Dear colleague,

When you pull your shuttle very slowly through its spring, each slip carries it forward by 2(Fs − Fk)/k, and the spring force falls from Fs to 2Fk − Fs. Here k is the spring constant, Fs the static friction and Fk the kinetic friction. I derive both statements below for a finite pull speed and then let that speed go to zero. This shows which of the two needs slow pulling.

PREMISES AND SIGNS

The shuttle is a rigid body of mass m that moves along one line, with position x. A massless linear spring joins it to a drive point at position X. I choose the origins so that the spring is relaxed when X = x. The spring force on the shuttle, positive in the pulling direction, is then

f = k(X − x).

The drive point moves at a constant speed V > 0. Friction obeys three rules, with 0 < Fk < Fs:

(a) A shuttle at rest stays at rest as long as |f| ≤ Fs.
(b) A moving shuttle feels a friction force of constant magnitude Fk, directed against its velocity.
(c) The full static threshold Fs is available as soon as the shuttle comes to rest.

There is no viscous damping and no other force along the line.

HOW THE SLIP STARTS

While the shuttle rests, x is constant and f grows at the rate kV. Let f reach Fs at time t = 0, and put x = 0 there. Staying at rest any longer would make f larger than Fs, which rule (a) does not allow, so the shuttle starts to move. Its initial velocity is zero. Once it slides forward, the net force on it starts at Fs − Fk, which is positive, so the motion is indeed forward.

I write D = Fs − Fk for the difference of the two friction forces and ω = √(k/m) for the angular frequency of the shuttle on its spring. At t = 0 the drive point is at X = Fs/k, so later it is at X = Fs/k + Vt. Newton's law during the forward slip is

m x″ = k(X − x) − Fk = D + kVt − kx.   (1)

THE MOTION DURING THE SLIP

The term kVt disappears if we follow the shuttle in the frame of the drive. Set u = x − Vt. Since u″ = x″, equation (1) becomes

m u″ = D − ku.

This is a harmonic oscillator centred on u = D/k, with the general solution

u = D/k + A cos ωt + B sin ωt.

The condition x(0) = 0 gives u(0) = 0, hence A = −D/k. The condition x′(0) = 0 gives u′(0) = −V, hence B = −V/ω. Returning to x, we have

x = Vt + (D/k)(1 − cos ωt) − (V/ω) sin ωt,   (2)

x′ = V(1 − cos ωt) + (Dω/k) sin ωt.   (3)

It helps to measure the pull speed by the dimensionless number

b = Vk/(Dω) = V√(km)/D.

The two forms agree because k/ω = √(km). With the half-angle formulas 1 − cos θ = 2 sin²(θ/2) and sin θ = 2 sin(θ/2) cos(θ/2), the velocity (3) factorises:

x′ = (2Dω/k) sin(ωt/2) [b sin(ωt/2) + cos(ωt/2)].   (4)

WHEN THE SHUTTLE STOPS

For 0 < ωt < 2π the factor sin(ωt/2) is positive, so the sign of the velocity is the sign of the bracket in (4). Up to ωt = π the bracket is positive, because b sin(ωt/2) is positive and cos(ωt/2) is not negative. Between ωt = π and ωt = 2π both terms of the bracket decrease, and their sum goes from b to −1. It therefore crosses zero once, where tan(ωt/2) = −1/b. In this interval that means ωt/2 = π/2 + arctan b. The first stop is at

ωt₁ = π + 2 arctan b.   (5)

The velocity is positive for all times between 0 and t₁. The friction force in (1) therefore had the correct sign throughout the slip, and the solution is consistent with rule (b).

THE SPRING FORCE AT THE STOP

During the slip the spring force is f = Fs + kVt − kx. Inserting (2), and using kV/ω = bD, we get

f = Fs − D[1 − cos ωt − b sin ωt].   (6)

We need the cosine and the sine at the stopping phase (5). With φ = arctan b,

cos(π + 2φ) = −cos 2φ = −(1 − b²)/(1 + b²),
sin(π + 2φ) = −sin 2φ = −2b/(1 + b²).

The bracket in (6) becomes

1 + (1 − b²)/(1 + b²) + 2b²/(1 + b²) = 1 + (1 + b²)/(1 + b²) = 2.

The speed parameter b has cancelled. The force at the stop is

f₁ = Fs − 2D = 2Fk − Fs.   (7)

Within the premises this holds for every constant pull speed V > 0, and it contains neither the mass nor the spring constant.

The frame of the drive shows why. There the shuttle starts with velocity −V and, when it stops on the substrate, again has velocity −V. Equal speeds in a harmonic oscillation belong to equal distances from the centre. The centre is the point where f = Fk. The slip starts with f at a distance D above Fk and ends with f at a distance D below it.

THE LENGTH OF THE JUMP

Solving f₁ = Fs + kVt₁ − kx₁ for the slip distance x₁ and inserting (7) gives

x₁ = 2D/k + Vt₁.   (8)

The second term is the distance the drive point covers during the slip. From (5) and V/ω = bD/k it equals

Vt₁ = (D/k) b (π + 2 arctan b).   (9)

"Very slowly" now has a definite meaning: b → 0 at fixed m, k and D. The term (9) then goes to zero, and the jump becomes

x₁ → 2(Fs − Fk)/k.   (10)

In the same limit the slip lasts for t₁ → π/ω, half a period of the free oscillation. The velocity (3) becomes (Dω/k) sin ωt, with the peak value D/√(km). The mass thus sets the duration and the speed of the slip, while the length (10) does not depend on it.

Which of the two statements needs slow pulling? The plot shows the jump x₁ and the force drop Fs − f₁, each divided by its slow-pull value, against the speed parameter b; in this form the curves hold for any m, k and D. The force drop keeps its slow-pull value at every speed shown, whereas the jump approaches its own only at small b and is 3.36 times as long at b = 1.

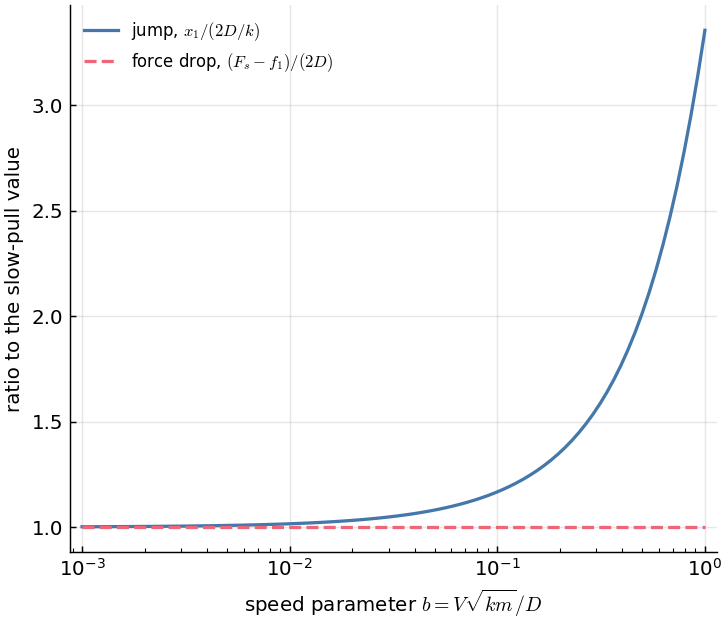

WHY IT STAYS WHERE IT STOPS

At the stop, rule (a) has to be tested with the force f₁. On the upper side, Fs − f₁ = 2D > 0. On the lower side, f₁ + Fs = 2Fk > 0. Together these give |f₁| < Fs, so the shuttle sticks. Sticking thus follows from the three friction rules and needs no further condition on the two forces. If Fk is smaller than Fs/2, then f₁ is negative: the spring is compressed and pushes the shuttle backwards, yet static friction still holds it.

Rule (c) matters here. Suppose that the threshold at the instant of the stop has a smaller value S. The shuttle then comes to rest if |2Fk − Fs| ≤ S. For S = Fk the upper side, 2Fk − Fs ≤ Fk, is satisfied because Fk < Fs. The lower side, Fs − 2Fk ≤ Fk, requires Fs ≤ 3Fk.

With rule (c) in force, the drive then reloads the spring from f₁ to Fs, which takes the time 2D/(kV). The next slip starts from the same force and the same zero velocity, so it repeats the first one. In one full cycle the drive point advances by 2D/k + Vt₁. This equals the shuttle's jump (8), as it must if the two are to keep together on average.

AN ENERGY CHECK

In the slow limit the drive point does not move during the slip and does no work. The kinetic energy is zero at both ends. The energy released by the spring must therefore equal the work done against friction. The released energy is

[Fs² − (2Fk − Fs)²]/(2k) = (2Fs − 2Fk)(2Fk)/(2k) = Fk · 2(Fs − Fk)/k,

which is Fk times the jump (10). The balance closes.

WHAT TO READ FROM A FORCE RECORD

The lowest force at rest is f₁ = 2Fk − Fs, which lies below Fk. Solving (7) for the kinetic friction gives

Fk = (Fs + f₁)/2,

the mean of the highest and the lowest force at rest. Since (7) holds at any constant pull speed, so does this rule.

YOUR SLIDER IN NUMBERS

Take the diamond-like carbon slider with Fs = 5 μN, Fk = 4 μN and k = 2 N/m. The difference D is 1 μN. Equations (10) and (7) give

jump: 2(Fs − Fk)/k = 1 μm,
spring force after the jump: 2Fk − Fs = 3 μN.

The stretch of the spring falls from 2.50 μm to 1.50 μm, and friction dissipates 4.00 × 10⁻¹² J per jump. The remaining force is positive and smaller than Fk, so this slider would come to rest even if the threshold at the stop were as low as Fk.

To see whether a pull counts as slow, I need a mass and a pull speed. I assume m = 10⁻⁹ kg and V = 1 μm/s; the numbers in the rest of this letter belong to that model. The speed parameter is b = 4.47 × 10⁻⁵, the slip lasts 70.3 μs, and the peak speed in the slow limit is 22.4 mm/s. During the slip the drive point advances by 0.0703 nm. This is the amount by which the jump (8) exceeds its slow-pull value (10), and it is less than a thousandth of the jump.